# Appendix A. Surge voltage after ideal snap-off of a p-i-n diode

## A.1 Circuit, conventions and premises

A p-i-n diode is being turned off in a single loop that consists of a supply of voltage $V_R$, an inductance $L$ and the diode. The voltage $v(t)$ is the potential of the cathode minus that of the anode, so $v>0$ means reverse bias. The loop current $i(t)$ is positive when it leaves the positive terminal of the supply, passes through the inductance and enters the cathode terminal, so $i>0$ means reverse current. The imaginary unit is written $j$ and the elementary charge $q$.

The derivation rests on four premises.

1. **Loop.** The supply voltage $V_R>0$ and the inductance $L>0$ are constant. The loop is lumped and has no resistance, and the switch that closes it carries no voltage.
2. **Capacitance.** In a voltage interval $V_a\le v\le V_b$, the diode and anything connected directly across it present a constant capacitance $C>0$. The part of the loop current that does not charge this capacitance is called the plasma current $i_p$. It represents the extraction of the electrons and holes stored during forward conduction.
3. **Ideal snap-off.** The plasma current drops to zero at $t=0$ and remains zero for $t>0$ as long as $v$ lies in the interval of premise 2. In this interval there is therefore no leakage, avalanche or forward injection after the snap-off.
4. **State at snap-off.** Immediately before $t=0$ the voltage is $V_0$, with $V_a\le V_0<V_b$, and the loop current is $I_0>0$. The functions $v$, $i$ and $i_p$ are bounded near $t=0$.

The values $V_0$ and $I_0$ are treated as independent data that summarize the recovery before the snap-off. The quantity sought is $V_{\mathrm{peak}}$, the first maximum of $v$ for $t>0$.

By premise 1, Kirchhoff's voltage law for the loop reads

$$L\frac{di}{dt}=V_R-v. \tag{A.1}$$

By premise 2, Kirchhoff's current law at the cathode reads

$$C\frac{dv}{dt}=i-i_p. \tag{A.2}$$

## A.2 Passage through the snap-off

Integrating both equations from $-\delta$ to $+\delta$ gives

$$L\,[i(\delta)-i(-\delta)]=\int_{-\delta}^{\delta}(V_R-v)\,dt,\qquad C\,[v(\delta)-v(-\delta)]=\int_{-\delta}^{\delta}(i-i_p)\,dt .$$

The integrands are bounded by premise 4, so both integrals tend to zero as $\delta\to0$. The loop current and the voltage are thus continuous, and the motion after the snap-off starts from

$$v(0^+)=V_0,\qquad i(0^+)=I_0. \tag{A.3}$$

The discontinuity of $i_p$ appears in the slope of the voltage. By (A.2), $dv/dt$ jumps from $[I_0-i_p(0^-)]/C$ to $I_0/C$: the whole loop current now charges the capacitance. Since $I_0>0$, the voltage starts to rise, whether $V_0$ lies below or above the supply voltage.

## A.3 Solution of the circuit equations

Define the angular frequency and the characteristic impedance of the loop by

$$\omega=\frac{1}{\sqrt{LC}},\qquad Z=\sqrt{\frac{L}{C}}, \tag{A.4}$$

so that $\omega Z=1/C$ and $Z/L=\omega$. The two real unknowns can be combined into one complex voltage,

$$w=(v-V_R)+jZi. \tag{A.5}$$

Differentiating $w$ and inserting (A.1) and (A.2) gives

$$\frac{dw}{dt}=\frac{i-i_p}{C}+j\frac{Z}{L}(V_R-v)=\omega Zi-j\omega(v-V_R)-\frac{i_p}{C}.$$

The first two terms on the right add up to $-j\omega w$. The pair of circuit equations is therefore equivalent to

$$\frac{dw}{dt}=-j\omega w-\frac{i_p}{C}. \tag{A.6}$$

For $t>0$ premise 3 removes the last term. The derivative of $e^{j\omega t}w$ then vanishes, so this product keeps its initial value, and the unique solution that satisfies (A.3) is

$$w(t)=w_0\,e^{-j\omega t},\qquad w_0=(V_0-V_R)+jZI_0. \tag{A.7}$$

Its real part, and its imaginary part divided by $Z$, give the waveforms

$$v(t)=V_R+(V_0-V_R)\cos\omega t+ZI_0\sin\omega t, \tag{A.8}$$

$$i(t)=I_0\cos\omega t-\frac{V_0-V_R}{Z}\sin\omega t. \tag{A.9}$$

In the plane with coordinates $v$ and $Zi$, the state moves clockwise at the angular rate $\omega$ on a circle centred at $(V_R,0)$.

## A.4 The first voltage maximum

Write the initial value in polar form, $w_0=Ae^{j\varphi}$. Its modulus, the radius of the circle, is

$$A=\sqrt{(V_0-V_R)^2+Z^2I_0^2}, \tag{A.10}$$

and its phase satisfies

$$\cos\varphi=\frac{V_0-V_R}{A},\qquad \sin\varphi=\frac{ZI_0}{A}. \tag{A.11}$$

Because $I_0>0$, the sine is positive, and the phase can be taken in $0<\varphi<\pi$. In this range it is fixed by its cosine. Equation (A.7) becomes $w=Ae^{j(\varphi-\omega t)}$, that is,

$$v(t)=V_R+A\cos(\varphi-\omega t),\qquad i(t)=\frac{A}{Z}\sin(\varphi-\omega t). \tag{A.12}$$

As $t$ increases from zero, the angle $\varphi-\omega t$ decreases from $\varphi$. While this angle is positive it lies between $0$ and $\pi$, so $i>0$ and, by (A.2), the voltage rises strictly. The angle reaches zero at

$$t_{\mathrm{peak}}=\frac{\varphi}{\omega}=\sqrt{LC}\,\arccos\frac{V_0-V_R}{A}. \tag{A.13}$$

At that instant the current passes through zero, and $d^2v/dt^2=-\omega^2A<0$. The voltage thus has its first maximum there, equal to $V_R+A$. With $Z^2=L/C$ the result is

$$\boxed{\,V_{\mathrm{peak}}=V_R+\sqrt{(V_0-V_R)^2+\frac{L}{C}\,I_0^2}\,} \tag{A.14}$$

The maximum comes before a quarter of the period $2\pi/\omega$ has elapsed if $V_0>V_R$, at a quarter period if $V_0=V_R$, and between a quarter and a half period if $V_0<V_R$.

**Range of validity.** During the rise the voltage takes the values from $V_0$ to $V_{\mathrm{peak}}$ and no others. Since $V_0\ge V_a$ by premise 4, the solution respects premises 2 and 3 up to the first maximum provided that

$$V_{\mathrm{peak}}\le V_b. \tag{A.15}$$

Half a period later, (A.12) reaches its minimum $V_R-A$. If in addition

$$V_R-A\ge V_a, \tag{A.16}$$

the whole circle lies within the interval, the solution holds for all $t>0$, and (A.14) is the largest voltage of the entire transient.

**Current and slope during the rise.** If $V_0<V_R$, then $\varphi>\pi/2$, and the angle in (A.12) passes through $\pi/2$ on its way to zero. The reverse current therefore continues to grow after the snap-off, until $v=V_R$ at the time $t_1=(\varphi-\pi/2)/\omega$. The largest current and the steepest voltage slope both occur at $t_1$ and are

$$I_{\max}=\frac{A}{Z},\qquad \left(\frac{dv}{dt}\right)_{\max}=\frac{I_{\max}}{C}=\omega A. \tag{A.17}$$

If $V_0\ge V_R$, the current decreases throughout the rise, and the largest values during the rise are the initial ones, $I_0$ and $I_0/C$. In either case (A.1) gives $L\,di/dt=-A$ at $t_{\mathrm{peak}}$. The overshoot above the supply is thus the inductive voltage at the instant of zero loop current.

## A.5 The same result from the energy balance

Multiply (A.1) by $i$, multiply (A.2) with $i_p=0$ by $v$, and add. The terms $vi$ cancel, leaving

$$\frac{d}{dt}\left(\tfrac12Li^2+\tfrac12Cv^2\right)=V_R\,i. \tag{A.18}$$

The stored energy changes at the rate at which the supply does work. Between the snap-off and the first maximum, the charge that passes through the supply is the charge added to the capacitance,

$$\int_0^{t_{\mathrm{peak}}}i\,dt=C\,(V_{\mathrm{peak}}-V_0).$$

At the maximum $dv/dt=0$, so $i=0$ and the inductance holds no energy. Integration of (A.18) then gives

$$\tfrac12CV_{\mathrm{peak}}^2=\tfrac12CV_0^2+\tfrac12LI_0^2+V_RC\,(V_{\mathrm{peak}}-V_0). \tag{A.19}$$

Multiplying by $2/C$ and collecting the terms in $V_{\mathrm{peak}}$ on the left yields

$$V_{\mathrm{peak}}^2-2V_RV_{\mathrm{peak}}=V_0^2-2V_RV_0+\frac{L}{C}I_0^2 .$$

Adding $V_R^2$ to both sides completes the squares:

$$(V_{\mathrm{peak}}-V_R)^2=(V_0-V_R)^2+\frac{L}{C}I_0^2 .$$

The two roots are $V_R\pm A$. Since $A>|V_0-V_R|$, the lower root lies below $V_0$ and cannot be reached by a voltage that rises from $V_0$. The upper root is (A.14). The last term of (A.19), the work of the supply, is what makes the voltages in the result appear as differences from $V_R$.

## A.6 Dependence on the parameters and a voltage limit

Differentiate (A.14) with respect to one parameter at a time, holding the others fixed, and use (A.11). For the state at snap-off this gives

$$\frac{\partial V_{\mathrm{peak}}}{\partial V_0}=\cos\varphi,\qquad \frac{\partial V_{\mathrm{peak}}}{\partial I_0}=Z\sin\varphi ,$$

and for the circuit elements

$$\frac{\partial V_{\mathrm{peak}}}{\partial L}=\frac{A}{2L}\sin^2\varphi,\qquad \frac{\partial V_{\mathrm{peak}}}{\partial C}=-\frac{A}{2C}\sin^2\varphi .$$

The peak increases with $I_0$ and $L$ and decreases with $C$. The derivative with respect to $V_0$ is negative below $V_R$ and positive above it. At fixed $I_0$, $L$ and $C$, the peak is therefore smallest for $V_0=V_R$, where

$$V_{\mathrm{peak}}=V_R+I_0\sqrt{\frac{L}{C}}. \tag{A.20}$$

By (A.1), this is the case in which the snap-off occurs at an instant of stationary loop current. For any other $V_0$, the right side of (A.20) is a lower bound on the peak.

A second lower bound follows from $A>|V_0-V_R|$:

$$V_{\mathrm{peak}}>V_R+|V_0-V_R|=\max\,(V_0,\;2V_R-V_0). \tag{A.21}$$

This bound is approached as $L/C\to0$. 

Now require that the peak stay at or below a limit $V_{\mathrm{lim}}\le V_b$. By (A.21), this is impossible unless $V_{\mathrm{lim}}-V_R>|V_0-V_R|$. When that inequality holds, both sides of the requirement $A\le V_{\mathrm{lim}}-V_R$ are positive and may be squared. Subtracting $(V_0-V_R)^2$ and factoring the difference of squares gives the equivalent condition

$$\frac{L}{C}\,I_0^2\le(V_{\mathrm{lim}}-V_0)\,(V_{\mathrm{lim}}+V_0-2V_R). \tag{A.22}$$

Taken with the equality sign, it fixes the largest admissible current, the largest admissible inductance or the smallest admissible capacitance when the other quantities are given.

## A.7 Ideal snap-off as the limit of a short current tail

Replace premise 3 by the weaker premise that a bounded plasma current flows during $0<t<\tau$ and vanishes afterwards. The state at $t=0$ is still $(V_0,I_0)$. Define the tail charge

$$Q_t=\int_0^\tau|i_p(s)|\,ds ,$$

and suppose that the voltages from $V_R-A-Q_t/C$ to $V_R+A+Q_t/C$ lie in the interval of premise 2. Multiplying (A.6) by $e^{j\omega t}$ and integrating gives

$$w(t)=e^{-j\omega t}\left[w_0-\frac1C\int_0^t e^{j\omega s}\,i_p(s)\,ds\right]. \tag{A.23}$$

The modulus of the integral is at most $Q_t$. By the triangle inequality, $|w|$ then differs from $A$ by at most $Q_t/C$ at all times. Because $|v-V_R|\le|w|$, the voltage stays in the interval and does not exceed $V_R+A+Q_t/C$.

For $t>\tau$ the bracket in (A.23) is constant, with a modulus $A_\tau\ge A-Q_t/C$. Within one period after the end of the tail, $w$ crosses the positive real axis, and there $v=V_R+A_\tau$. The largest voltage of the transient, $\hat V$, is thus bounded from both sides:

$$|\hat V-V_{\mathrm{peak}}|\le\frac{Q_t}{C}. \tag{A.24}$$

If $|i_p|\le I_0$ during the tail, then $Q_t/C\le I_0\tau/C=\omega\tau ZI_0\le\omega\tau A$. The overshoot above the supply then differs from its ideal value $A$ by a fraction of at most $\omega\tau$. For such a tail, $\tau\ll\sqrt{LC}$ is a sufficient condition for the snap-off to count as abrupt.

The direction of the change follows from (A.6). Multiplying that equation by $2w^*$, where the star denotes complex conjugation, and taking the real part gives

$$\frac{d|w|^2}{dt}=-\frac{2}{C}\,(v-V_R)\,i_p. \tag{A.25}$$

A positive plasma current enlarges the amplitude while $v<V_R$ and reduces it while $v>V_R$.

For a linear tail, $i_p=I_0(1-s/\tau)$, the charge is $Q_t=I_0\tau/2$. With $\theta=\omega\tau$, integration by parts gives

$$\frac1C\int_0^\tau e^{j\omega s}\,i_p(s)\,ds=ZI_0\,\frac{1+j\theta-e^{j\theta}}{\theta}.$$

Subtracting this from $w_0$ and taking the modulus yields

$$A_\tau=\sqrt{\left(V_0-V_R-ZI_0\,\frac{1-\cos\theta}{\theta}\right)^2+\left(ZI_0\,\frac{\sin\theta}{\theta}\right)^2}, \tag{A.26}$$

which tends to (A.10) as $\theta\to0$.

## A.8 Constant capacitance of a fully depleted drift layer

Premise 2 can be derived for a one-dimensional p⁺–n⁻–n⁺ diode of area $S$ in the depletion approximation. Let the drift layer occupy $0<x<W$, with the p⁺ layer at $x=0$. It has a constant permittivity $\varepsilon$ and a uniform, constant density $N_D$ of ionized donors, and it contains no mobile carriers. The p⁺ and n⁺ layers are treated as electrodes that the field does not penetrate, with a built-in voltage $V_{\mathrm{bi}}$ between them.

Let $\mathcal E(x)$ be the field component directed from cathode to anode, that is, toward decreasing $x$. Gauss's law gives $d\mathcal E/dx=-qN_D/\varepsilon$, and the integral of $\mathcal E$ across the layer must equal $v+V_{\mathrm{bi}}$. The linear function that meets both conditions is

$$\mathcal E(x)=\frac{v+V_{\mathrm{bi}}}{W}+\frac{qN_D}{\varepsilon}\left(\frac W2-x\right). \tag{A.27}$$

The layer is fully depleted when the field extends to the n⁺ layer, $\mathcal E(W)\ge0$. This is the condition that $v$ be at least the punch-through voltage

$$V_{\mathrm{PT}}=\frac{qN_DW^2}{2\varepsilon}-V_{\mathrm{bi}}. \tag{A.28}$$

By Gauss's law the anode carries the charge $-Q$, where

$$Q=\varepsilon S\,\mathcal E(0)=\frac{\varepsilon S}{W}(v+V_{\mathrm{bi}})+\tfrac12qN_DSW .$$

The donor term does not depend on $v$, so the junction capacitance $C_j=dQ/dv$ is constant for $v\ge V_{\mathrm{PT}}$. With a constant external capacitance $C_x$ directly across the diode, the total is

$$C=C_j+C_x,\qquad C_j=\frac{\varepsilon S}{W}. \tag{A.29}$$

Premise 2 therefore holds for this diode with $V_a=V_{\mathrm{PT}}$.

## A.9 Numerical illustration: a 10 kV SiC diode

Consider a model 4H-SiC p-i-n diode rated at $V_{\mathrm{lim}}$ = 10 kV in a converter with the supply voltage $V_R$ = 6 kV. The model is taken to block without leakage or avalanche up to its rating, so $V_b=V_{\mathrm{lim}}$. The parameters in the following table are assumed, and the results are those of the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Drift-layer thickness | $W$ | 100 µm |
| Donor density | $N_D$ | 2 × 10¹⁴ cm⁻³ |
| Relative permittivity | $\varepsilon/\varepsilon_0$ | 10 |
| Diode area | $S$ | 0.5 cm² |
| External capacitance | $C_x$ | 150 pF |
| Loop inductance | $L$ | 200 nH |
| Voltage at snap-off | $V_0$ | 4 kV |
| Loop current at snap-off | $I_0$ | 100 A |

The Fermi levels of the p⁺ and n⁺ layers are placed at the valence-band edge and the conduction-band edge, respectively, so that $V_{\mathrm{bi}}=E_g/q$. The band gap of 4H-SiC is $E_g$ = 3.26 eV (compiled value, Deguchi 2016).

**Capacitance and loop constants.** Equation (A.28) gives $V_{\mathrm{PT}}$ = 1.81 kV. This lies below $V_0$, so the drift layer is fully depleted from the snap-off onward. By (A.29), $C_j$ = 44.3 pF and $C$ = 194 pF. Equation (A.4) then gives $Z$ = 32.1 Ω and a period $2\pi/\omega$ of 39.2 ns.

**Peak voltage.** The two contributions to the amplitude are $V_R-V_0$ = 2 kV and $ZI_0$ = 3.21 kV. They add in quadrature to $A$ = 3.78 kV, and (A.14) gives

$V_{\mathrm{peak}}$ = **9.78 kV**.

The peak lies below the rating, and the following minimum, $V_R-A$ = 2.22 kV, lies above the punch-through voltage. Conditions (A.15) and (A.16) are both met, so the solution holds for the entire transient. The peak is 572 V higher than the value of 9.21 kV that (A.20) gives for a snap-off of the same current at $V_0=V_R$.

Equation (A.14) is plotted against $V_0$ for $I_0$ = 100 A and for half that current, together with the lower bound (A.21), at fixed $V_R$ = 6 kV, $L$ = 200 nH and $C$ = 194 pF. Each curve is symmetric about $V_0=V_R$, where it has the minimum (A.20), and approaches the bound as $V_0$ moves away from the supply voltage. At 100 A the peak stays within the rating for $V_0$ between 3.61 kV and 8.39 kV; the parts of the curves above the rating violate (A.15) and only continue the formula.

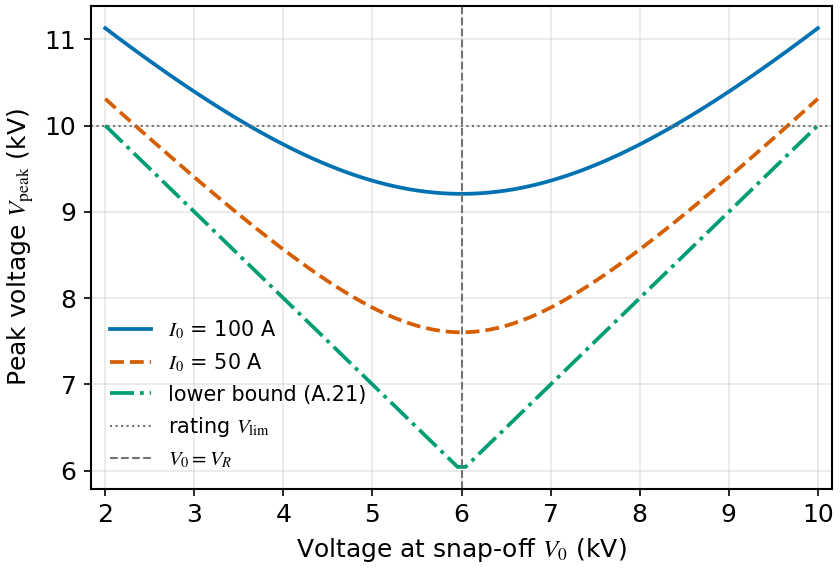

**Course of the rise.** Since $V_0<V_R$, the reverse current first grows, reaching $I_{\max}$ = 118 A at $t_1$ = 3.47 ns. By (A.17), the voltage then rises at 607 V/ns. The maximum follows at $t_{\mathrm{peak}}$ = 13.3 ns, when (A.27) gives a field of 1.16 MV/cm at the p⁺ junction.

**Energy.** At the snap-off the capacitance holds 1.55 mJ and the inductance 1 mJ. The supply adds 6.74 mJ during the rise. In accordance with (A.19), the sum is the 9.29 mJ stored in the capacitance at the peak.

**Margin to the rating.** With one quantity varied at a time, (A.22) keeps the peak within the rating for a snap-off current up to 108 A, a loop inductance up to 233 nH or a total capacitance down to 167 pF.

At the tabulated parameters the margin is $V_{\mathrm{lim}}-V_{\mathrm{peak}}$ = 219 V. A tail charge up to $C(V_{\mathrm{lim}}-V_{\mathrm{peak}})$ = 42.6 nC confines the voltage to the range from $2V_R-V_{\mathrm{lim}}$ = 2 kV to $V_{\mathrm{lim}}$. The lower end lies above $V_{\mathrm{PT}}$, so (A.24) applies, and the rating is respected for any shape of such a tail. A linear tail that carries this charge lasts $\tau$ = 0.851 ns, and (A.26) gives it a maximum of $V_R+A_\tau$ = 9.89 kV, between the ideal snap-off value of 9.78 kV and the rating.